# Edge energy and the nucleation barrier of a coherent pyramid

A strained island of fixed shape with energy $E(V)=aV^{2/3}-bV$ has the nucleation barrier $4a^3/(27b^2)$, which scales as the inverse fourth power of the misfit. This form of $E(V)$ assumes that **the edges of the island cost no energy**. An energy per unit edge length adds a first correction that scales as the inverse square of the misfit.

## Premises

1. The island is a square pyramid with base side $L$ and facet slope $t$, so its height is $tL/2$ and its volume is $V=tL^3/6$. The slope stays fixed while $L$ varies continuously.
2. The island is coherent, that is, free of dislocations. Island, wetting layer and substrate form one isotropic, linearly elastic body with Young's modulus $Y$ and Poisson ratio $\nu$. The elastic energy is taken to leading order in $t$.
3. The misfit $\varepsilon$ is the magnitude of the in-plane strain of the flat wetting layer. The biaxial stress of that layer has magnitude $\sigma=Y\varepsilon/(1-\nu)$.
4. The island takes its material from the wetting layer. Energies are measured from the state in which this material lies in the flat, strained layer.
5. Facets and wetting layer have the same surface energy $\gamma$, independent of strain and layer thickness. Surface stress is set to zero.
6. The edges carry no energy. This premise is dropped below, and the other five are kept.

## The barrier without edge energy

**Surface term.** Four facets of total area $L^2\sqrt{1+t^2}$ replace a flat area $L^2$. The cost is $aV^{2/3}$, with

$$a=\gamma\left(\sqrt{1+t^2}-1\right)\left(\frac{6}{t}\right)^{2/3}.$$

**Elastic term.** To first order in slope, a height profile $h(\mathbf r)$ acts on a flat half-space as a tangential force density of magnitude $\sigma|\nabla h|$, directed along the gradient line. By Cerruti's solution for the half-space, a longitudinal force wave of wavenumber $k$ displaces the surface by $2(1-\nu^2)/(Yk)$ per unit force density. The relaxation energy is minus half the integral of force times displacement. Since $1/k$ is the two-dimensional Fourier transform of $1/(2\pi r)$,

$$E_{\rm el}=-\frac{(1-\nu^2)\sigma^2}{2\pi Y}\iint\frac{\nabla h(\mathbf r)\cdot\nabla h(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r\,d^2r'.$$

For the pyramid the double integral equals $Jt^2L^3$, with a pure number $J$. The product of gradients is $t^2$ for points on the same facet, zero for adjacent facets and $-t^2$ for opposite facets. Counting facet pairs gives $J=4I_\triangle-I_\square$. Here $I_\square$ is the double integral of $1/|\mathbf r-\mathbf r'|$ over a unit square, and $I_\triangle$ is the same integral over the half of that square on one side of a diagonal.

Each of these is the integral, over shifts $(u,v)$, of the overlap area of the figure with its shifted copy divided by $\sqrt{u^2+v^2}$. Where they do not vanish, the overlaps are $(1-|u|)(1-|v|)$ for the square and $\tfrac12[1-\max(|u|,|v|,|u+v|)]^2$ for the triangle. With $\ell=\ln(1+\sqrt2)$, integration in polar coordinates gives

$$I_\square=4\ell-\tfrac43(\sqrt2-1),\qquad I_\triangle=\tfrac13(2+\sqrt2)\,\ell,\qquad J=\tfrac43(\sqrt2-1)(1+\ell).$$

Thus $J$ = 1.039, and $E_{\rm el}=-bV$ with

$$b=\frac{3J}{\pi}\,\frac{1+\nu}{1-\nu}\,t\,Y\varepsilon^2 .$$

**Barrier.** Setting $dE/dV=\tfrac23aV^{-1/3}-b$ to zero locates the maximum:

$$V_0=\left(\frac{2a}{3b}\right)^3,\qquad E_0=\frac{4a^3}{27b^2}=\frac{bV_0}{2}.$$

The critical base side is $L_0=(6V_0/t)^{1/3}$. Because $a$ is independent of the misfit and $b\propto\varepsilon^2$, we have $L_0\propto\varepsilon^{-2}$ and $E_0\propto\varepsilon^{-4}$.

## Where the assumption enters

Premise 6 entered when the cost of the new shape was written as surface energy times extra area, which is proportional to $L^2$. The pyramid also has four base edges of length $L$ and four ridges of length $\tfrac12L\sqrt{2+t^2}$. Their total length is $gL$, with

$$g=4+2\sqrt{2+t^2}.$$

Replace premise 6 by an energy $\eta$ per unit length, averaged over these edges and independent of size and strain. The energy of the island becomes

$$E(V)=cV^{1/3}+aV^{2/3}-bV,\qquad c=\eta g\left(\frac6t\right)^{1/3}.$$

## The first correction

Let $V_*$ be the position of the new maximum and $E_*$ its height. Since $\partial E/\partial V=0$ at $V_*$, the displacement of the maximum drops out of the derivative of $E_*$ with respect to $c$, leaving $dE_*/dc=V_*^{1/3}$. To first order in $c$, therefore, $E_*=E_0+E_1$ with

$$\boxed{E_1=cV_0^{1/3}=\frac{2ac}{3b}=\eta gL_0}$$

The first correction is the edge energy of the uncorrected critical island. Its size relative to the barrier is

$$\delta=\frac{E_1}{E_0}=\frac{9bc}{2a^2}.$$

It follows that $E_1\propto\varepsilon^{-2}$ and $\delta\propto\varepsilon^2$. Raising the misfit lowers the correction in absolute terms and raises it as a fraction of the barrier.

## What first order leaves out

With $y=(V/V_0)^{1/3}$, and with $aV_0^{2/3}=3E_0$ and $bV_0=2E_0$, the energy is

$$\frac{E}{E_0}=\delta\,y+3y^2-2y^3 .$$

Its stationary points obey $6y^2-6y=\delta$, so they lie at $y_\pm=(1\pm s)/2$, where $s=\sqrt{1+2\delta/3}$. The maximum is at $y_+$, which gives

$$V_*=V_0\left(\frac{1+s}{2}\right)^3,\qquad \frac{E_*}{E_0}=\frac{(1+s)^2(2s-1)}{4}=1+\delta+\frac{\delta^2}{12}+O(\delta^3).$$

The second derivative of $E_*/E_0$ with respect to $\delta$ is $1/(6s)$. For $\delta>0$ it lies between 0 and $1/6$, so Taylor's theorem bounds the remainder:

$$0<E_*-E_0-E_1<\frac{\delta^2}{12}E_0 .$$

For negative edge energy with $-3/2<\delta<0$, the point $y_-$ is a local minimum at positive volume. The barrier measured from this minimum is $s^3E_0$, which is again $E_0(1+\delta)$ to first order and falls to zero at $\delta=-3/2$.

## The misfit exponent

For $\eta\ge0$, define the local exponent $n=-d\ln E_*/d\ln\varepsilon$ at fixed $a$ and $c$. Stationarity gives $dE_*/db=-V_*$, and $b\propto\varepsilon^2$ then gives

$$n=\frac{2bV_*}{E_*}=1+\frac{3}{2s-1}=4-2\delta+O(\delta^2).$$

For positive edge energy $s>1$, so $n$ lies between 1 and 4. Since $s$ grows with $\varepsilon$, the barrier is no longer a single power of the misfit.

## Size in a model of InAs on InP(001)

We represent an InAs island on InP(001) by a model with the assumed round parameters below. All results that follow belong to this model and are not measured properties of the two materials.

| Assumed parameter | Value |
|---|---|
| Misfit $\varepsilon$ | 3 % |
| Young's modulus $Y$ | 50 GPa |
| Poisson ratio $\nu$ | 0.35 |
| Surface energy $\gamma$ | 0.6 J/m² |
| Facet slope $t$ | 0.2 |
| Edge energy $\eta$ | 10 meV/nm |

The coefficients are $a$ = 0.716 eV/nm², $b$ = 0.116 eV/nm³ and $c$ = 0.213 eV/nm. Without edge energy, the critical island has a volume of 70.1 nm³ and a base side of 12.8 nm, and the barrier is $E_0$ = 4.06 eV.

The edges of this island have a total length of 87.9 nm. The first correction is therefore **$E_1$ = 0.879 eV**, or $\delta$ = 0.216, about a fifth of the barrier. The full maximum is $E_*$ = 4.95 eV, at a base side of 13.3 nm. First order misses 15.5 meV, within the derived bound of 15.8 meV.

Changing the assumed misfit with the other parameters fixed gives:

| $\varepsilon$ (%) | $E_0$ (eV) | $E_1$ (eV) | $\delta$ | $E_*$ (eV) | $n$ |
|---|---|---|---|---|---|
| 2 | 20.5 | 1.98 | 0.0962 | 22.5 | 3.82 |
| 3 | 4.06 | 0.879 | 0.216 | 4.95 | 3.63 |
| 4 | 1.28 | 0.494 | 0.385 | 1.79 | 3.42 |

The Boltzmann factor $\exp(-E_*/k_BT)$ of the critical island depends on the shift of the barrier in units of $k_BT$. At a misfit of 3 % and a growth temperature of 750 K, the shift $E_*-E_0$ is 13.8 times $k_BT$, which multiplies the Boltzmann factor by 9.8 × 10⁻⁷. The part missed by first order is smaller than $k_BT$.

The expansion in the edge energy splits the barrier $E_*$ into $E_0\propto\varepsilon^{-4}$, $E_1\propto\varepsilon^{-2}$ and a remainder, plotted here against the misfit on logarithmic axes, with $\eta$ = 10 meV/nm and the other model parameters fixed. The full barrier follows $E_0$ at small misfit and bends away from it as $E_1$ gains in relative size, the two terms becoming equal at a misfit of 6.4 %. Over the whole range shown, $E_1$ exceeds $k_BT$ at 750 K, while the remainder is nearly constant and stays below it.

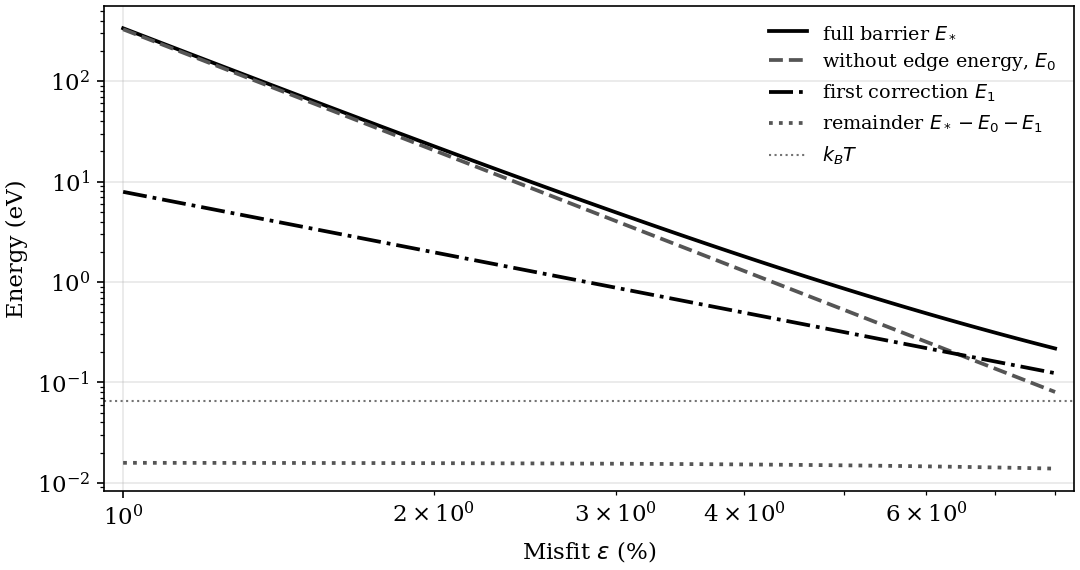

Premise 6 thus has two separate conditions. The barrier keeps its value $E_0$ and its exponent 4 to a small relative error when $|\eta|gL_0\ll E_0$. The Boltzmann factor keeps its value when, in addition, $|\eta|gL_0\ll k_BT$. In this model the first condition requires $|\eta|$ far below 46 meV/nm, and the second requires it far below 0.74 meV/nm.